# Valley-orbit splitting of a donor 1s level

A donor bound to several equivalent conduction-band valleys has one hydrogen-like 1s state per valley. The short-range part of the donor potential couples these states and splits the level. This page treats a model of interstitial Li in Si: one donor core at a site of symmetry $T_d$, with six valleys on the cube axes and couplings that put the symmetric state on top.

## Result

Let $E_0$ be the energy of one valley state before intervalley coupling. Let $D_g$ be the matrix element between opposite valleys and $D_f$ that between perpendicular valleys. Then

$$
\begin{aligned}
E(A_1)&=E_0+D_g+4D_f &&\text{(one state)},\\
E(E)&=E_0+D_g-2D_f &&\text{(two states)},\\
E(T_2)&=E_0-D_g &&\text{(three states)}.
\end{aligned}
$$

For four valleys at the $L$ points, with a single coupling $D$,

$$
E(A_1)=E_0+3D,\qquad E(T_2)=E_0-D ,
$$

with one and three states. Spin is left out of the Hamiltonian, so each count doubles when spin is included.

## Conventions

The valleys are labelled $j=\pm x,\pm y,\pm z$, and their minima lie at $\pm k_0$ along the cube axes. The state of valley $j$ is

$$
\Phi_j(\mathbf r)=f_j(\mathbf r)\,\varphi_j(\mathbf r),
$$

where $\varphi_j$ is the Bloch function at the minimum and $f_j$ is a 1s envelope centred on the donor. Energies are those of the electron, so a higher level is less strongly bound.

The signs of $D_g$ and $D_f$ have a meaning once the phases of the six states are fixed. Four operations of $T_d$ leave the direction $+x$ in place: the identity, the twofold rotation about $x$, and two mirrors containing the $x$ axis. The premise is that they leave $\Phi_{+x}$ unchanged. The other five states are defined as images of $\Phi_{+x}$, so that every operation $R$ of $T_d$ obeys

$$
R\,\Phi_j=\Phi_{Rj}.
$$

Reversing the sign of one basis state reverses the signs of its matrix elements with the other five. The eigenvalues stay the same, but the matrix no longer has a single $D_g$ and a single $D_f$.

## Route 1: the coupled envelope equations

### From six equations to six coefficients

Write the donor wavefunction as $\psi=\sum_j F_j\varphi_j$. The multi-valley effective-mass equation is

$$
\left[T_j+V_C(r)\right]F_j(\mathbf r)+\sum_l W_{jl}(\mathbf r)F_l(\mathbf r)=E\,F_j(\mathbf r).
$$

Here $V_C=-e^2/(4\pi\varepsilon_0\varepsilon_r r)$ is the screened Coulomb potential and $W_{jl}=W_{lj}^*$ describes the short-range potential of the donor core, including the Bloch factors. The sum includes $l=j$. The kinetic energy is

$$
T_j=-\frac{\hbar^2}{2}\left[\frac{1}{m_\parallel}\partial_\parallel^2+\frac{1}{m_\perp}\nabla_\perp^2\right],
$$

with $\parallel$ along the axis of valley $j$. The six envelopes are separate components, with the scalar product $\sum_j\int F_j^*G_j\,d^3r$.

Let $f_j$ be the real, normalised ground state of the uncoupled equation,

$$
(T_j+V_C)f_j=\epsilon f_j .
$$

The six uncoupled equations differ by a rotation of axes, and $V_C$ is spherical, so $\epsilon$ is the same in all of them. Now restrict the solution to $F_j=c_jf_j$. Multiplying equation $j$ by $f_j$ and integrating gives

$$
\epsilon c_j+\sum_l M_{jl}c_l=E\,c_j,\qquad
M_{jl}=\int f_jW_{jl}f_l\,d^3r .
$$

This route takes the pattern of the couplings as a premise. All $M_{jj}$ are equal, all opposite pairs have the real value $D_g$, and all perpendicular pairs have the real value $D_f$. With $E_0=\epsilon+M_{jj}$ the equation for valley $+x$ reads

$$
E\,c_{x}=E_0c_{x}+D_gc_{-x}+D_f(c_y+c_{-y}+c_z+c_{-z}),
$$

and the other five have the same form.

### Solving for the coefficients

Let $s$ be the sum of all six coefficients. The last bracket is then $s-c_x-c_{-x}$, and

$$
E\,c_x=E_0c_x+D_gc_{-x}+D_f(s-c_x-c_{-x}).
$$

Three kinds of vector solve the six equations.

1. **All coefficients equal.** Then $c_{-x}=c_x$ and $s=6c_x$. The bracket equals $4c_x$, which gives $E=E_0+D_g+4D_f$. There is one such vector.
2. **Equal within each opposite pair, with $s=0$.** Then $c_{-x}=c_x$ and the bracket equals $-2c_x$, which gives $E=E_0+D_g-2D_f$. Three pair amplitudes with zero sum leave two independent vectors.
3. **Opposite sign within each pair.** Then $c_{-x}=-c_x$ and $s=0$. The bracket vanishes, which gives $E=E_0-D_g$. Three free pair amplitudes give three independent vectors.

The three sets are mutually orthogonal and contain $1+2+3=6$ vectors, so the list is complete.

### Naming the levels

The rule $R\Phi_j=\Phi_{Rj}$ supplies the labels. The equal-weight vector is unchanged by every operation, so it belongs to $A_1$. The zero-sum even vectors transform as $2z^2-x^2-y^2$ and $x^2-y^2$, which is $E$. The odd combinations $\Phi_x-\Phi_{-x}$, $\Phi_y-\Phi_{-y}$ and $\Phi_z-\Phi_{-z}$ transform as the coordinates $x,y,z$, which is $T_2$ in $T_d$.

### Four valleys

With four valleys and one real coupling $D$, each equation is $Ec_j=E_0c_j+D(s-c_j)$, where $s$ is now the sum of four coefficients. Equal coefficients give $s=4c_j$ and $E=E_0+3D$. The three independent vectors with $s=0$ give $E=E_0-D$.

## Route 2: characters of the site group

This route solves no envelope equation and no secular equation. It starts from a Hermitian Hamiltonian $H$ that acts in the space of the six orthonormal states $\Phi_j$ and commutes with all 24 operations of $T_d$.

### Symmetry fixes the couplings

Since $R$ is unitary and commutes with $H$, the elements $H_{jl}=\langle\Phi_j|H|\Phi_l\rangle$ satisfy $H_{Rj,Rl}=H_{jl}$.

- Every valley can be carried into every other, so all diagonal elements equal $E_0$.
- The four operations that fix $+x$ carry $+y$ into $+y,-y,+z,-z$. The four elements between $+x$ and its perpendicular valleys are therefore equal; call them $D_f$.
- The element between $+x$ and $-x$ is $D_g$.
- The twofold rotation about $z$ exchanges $+x$ and $-x$, so $D_g=D_g^*$. The mirror that exchanges $x$ and $y$ gives $D_f=D_f^*$.

### Counting operations

For each class, let $n_0$, $n_g$ and $n_f$ be the numbers of operations that carry $+x$ to itself, to $-x$, and to a perpendicular valley. The last five columns are the characters $\chi_\Gamma$.

| Class | $n_0$ | $n_g$ | $n_f$ | $A_1$ | $A_2$ | $E$ | $T_1$ | $T_2$ |
|---|---|---|---|---|---|---|---|---|
| identity | 1 | 0 | 0 | 1 | 1 | 2 | 3 | 3 |
| $8C_3$ | 0 | 0 | 8 | 1 | 1 | −1 | 0 | 0 |
| $3C_2$ | 1 | 2 | 0 | 1 | 1 | 2 | −1 | −1 |
| $6S_4$ | 0 | 2 | 4 | 1 | −1 | 0 | 1 | −1 |
| $6\sigma_d$ | 2 | 0 | 4 | 1 | −1 | 0 | −1 | 1 |

Define $N_0^\Gamma=\sum_C\chi_\Gamma(C)\,n_0(C)$, and $N_g^\Gamma$, $N_f^\Gamma$ likewise. An operation of class $C$ with $n_C$ members fixes $6n_0(C)/n_C$ valleys, and this number is its character in the six-state space. The representation $\Gamma$ therefore occurs

$$
\frac{1}{24}\sum_C n_C\,\chi_\Gamma(C)\,\frac{6n_0(C)}{n_C}=\frac{N_0^\Gamma}{4}
$$

times. The table gives $N_0=4$ for $A_1$, $E$ and $T_2$, and $N_0=0$ for $A_2$ and $T_1$. The six states thus form $A_1+E+T_2$, each once.

### Energies from the projector

The projector onto $\Gamma$, of dimension $d_\Gamma$, is

$$
P_\Gamma=\frac{d_\Gamma}{24}\sum_R\chi_\Gamma(R)\,R .
$$

Because $\Gamma$ occurs once, Schur's lemma makes $H$ a multiple $E_\Gamma$ of the identity on its subspace, so $HP_\Gamma\Phi_x=E_\Gamma P_\Gamma\Phi_x$. Taking the scalar product with $\Phi_x$ gives

$$
E_\Gamma=\frac{\sum_R\chi_\Gamma(R)\,H_{x,Rx}}{\sum_R\chi_\Gamma(R)\,\delta_{x,Rx}}
=E_0+\frac{N_g^\Gamma D_g+N_f^\Gamma D_f}{N_0^\Gamma}.
$$

The remaining sums follow from the table:

| $\Gamma$ | $N_0$ | $N_g$ | $N_f$ | $E_\Gamma$ |
|---|---|---|---|---|
| $A_1$ | 4 | 4 | 16 | $E_0+D_g+4D_f$ |
| $E$ | 4 | 4 | −8 | $E_0+D_g-2D_f$ |
| $T_2$ | 4 | −4 | 0 | $E_0-D_g$ |

### Four valleys

At an $L$ point, $\mathbf k$ and $-\mathbf k$ differ by a reciprocal-lattice vector and count as one valley. The four valleys can be represented by $[111]$, $[1\bar1\bar1]$, $[\bar11\bar1]$ and $[\bar1\bar11]$, which $T_d$ permutes. The premise is again that operations fixing a valley leave its state unchanged.

Six operations fix $[111]$: the identity, two $C_3$ and three $\sigma_d$. The other 18 are six $C_3$, three $C_2$, six $S_4$ and three $\sigma_d$. Any two valleys are exchanged by some mirror, and any ordered pair can be carried into any other, so there is one real coupling $D$.

For $A_1$ the two character sums are 6 and 18, hence $E_0+3D$. For $T_2$ they are $3+0+3=6$ and $0-3-6+3=-6$, hence $E_0-D$. These two representations account for all four states.

## What each route assumes

| Premise | Route 1 | Route 2 |
|---|---|---|
| Space of states | one fixed 1s envelope per valley | six states permuted by $T_d$ |
| Form of $T_j$ and $V_C$ | specified | not used |
| Two real couplings | premise | derived from $T_d$ |
| Orthogonality | separate envelope components | orthonormal $\Phi_j$ |
| $R\Phi_j=\Phi_{Rj}$ | used for the labels | used for the energies |

Both routes leave out spin-orbit coupling and mixing with excited envelopes. Neither predicts $D_g$ or $D_f$; these come from the short-range potential.

Orthogonality can be dropped in Route 2. Let the $\Phi_j$ be normalised and linearly independent, with overlaps $S_g$ and $S_f$ between opposite and perpendicular valleys. The denominator of the projector formula then contains the overlaps:

$$
\begin{aligned}
E(A_1)&=\frac{E_0+D_g+4D_f}{1+S_g+4S_f},\\
E(E)&=\frac{E_0+D_g-2D_f}{1+S_g-2S_f},\\
E(T_2)&=\frac{E_0-D_g}{1-S_g}.
\end{aligned}
$$

Setting $S_g=S_f=0$ restores the result above.

## When the order is inverted

Call the order inverted when $A_1$ is the highest of the three levels. The separations are

$$
\begin{aligned}
E(A_1)-E(E)&=6D_f,\\
E(A_1)-E(T_2)&=2D_g+4D_f,\\
E(E)-E(T_2)&=2(D_g-D_f).
\end{aligned}
$$

Inversion therefore requires $D_f>0$ and $D_g>-2D_f$. For $D_g=D_f=D$ the levels $E$ and $T_2$ coincide at $E_0-D$, and $A_1$ lies at $E_0+5D$. Reversing the signs of both couplings reflects the whole pattern about $E_0$.

The plot below shows the three levels relative to $E_0$, in units of a fixed $D_f>0$, as the ratio $D_g/D_f$ varies. $A_1$ is the highest level to the right of its crossing with $T_2$ at $D_g=-2D_f$. Within this inverted range the lowest level changes from $E$ to $T_2$ at $D_g=D_f$.

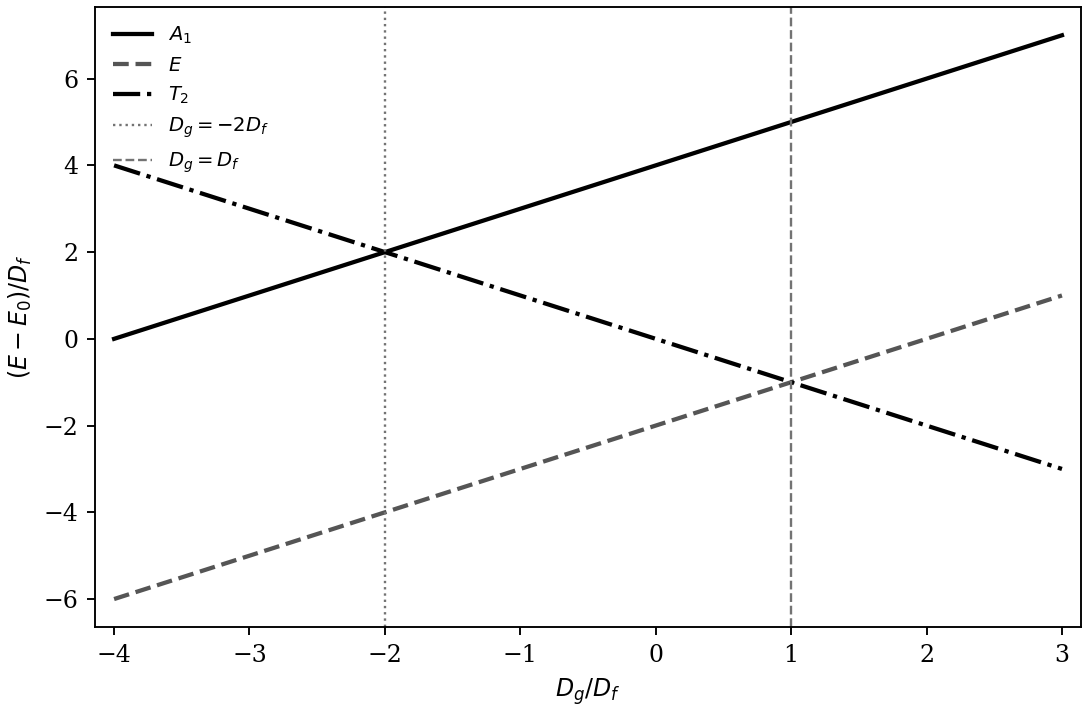

## A model with numbers

Take an isotropic mass $m^*$ and contact couplings $W_{jl}=w_{jl}\,\delta^3(\mathbf r)$, projected onto the six 1s states. The envelope is then

$$
f(r)=\frac{e^{-r/a}}{\sqrt{\pi a^3}},\qquad
a=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{m^*e^2},
$$

and the couplings are

$$
D_g=\frac{w_g}{\pi a^3},\qquad D_f=\frac{w_f}{\pi a^3}.
$$

The dielectric constant is the compiled value for Si, $\varepsilon_r=$ 11.7 (300 K, Ioffe Institute). The assumed parameters are $m^*/m_e=$ 0.3, $w_g=$ 9 meV nm³ and $w_f=$ 8 meV nm³. They give $a=$ 2.06 nm, $D_g=$ 0.326 meV and $D_f=$ 0.290 meV.

| Level | States without spin | Energy relative to $E_0$ (meV) |
|---|---|---|
| $A_1$ | 1 | 1.48 |
| $E$ | 2 | −0.253 |
| $T_2$ | 3 | −0.326 |

The order is inverted, with $T_2$ lowest. These energies belong to the model. Both couplings scale as $(m^*/\varepsilon_r)^3$, so the ratio

$$
\frac{E(A_1)-E(T_2)}{E(A_1)-E(E)}=\frac{w_g+2w_f}{3w_f}
$$

does not depend on $m^*$ or $\varepsilon_r$. Its value here is 1.04.

## Exercises

**1. Couplings from a spectrum.** In a made-up inverted spectrum, $A_1$ lies 1.8 meV above $E$ and 2.0 meV above $T_2$. Find $D_f$ and $D_g$.

*Solution.* Solving the first two separations for the couplings gives

$$
D_f=\frac{E(A_1)-E(E)}{6},\qquad
D_g=\frac{E(A_1)-E(T_2)}{2}-\frac{E(A_1)-E(E)}{3}.
$$

The values are $D_f=$ 0.300 meV and $D_g=$ 0.400 meV.

**2. Occupation of the top level.** One electron occupies the six 1s states of the numerical model in thermal equilibrium at 10 K. Find the probability that it is in $A_1$.

*Solution.* Each state has its Boltzmann weight, and the spin factor of 2 cancels. With $\beta=1/(k_BT)$,

$$
p(A_1)=\frac{1}{1+2e^{6\beta D_f}+3e^{\beta(2D_g+4D_f)}} .
$$

This gives $p(A_1)=$ 0.0247, which is below the value $1/6$ for six coincident states.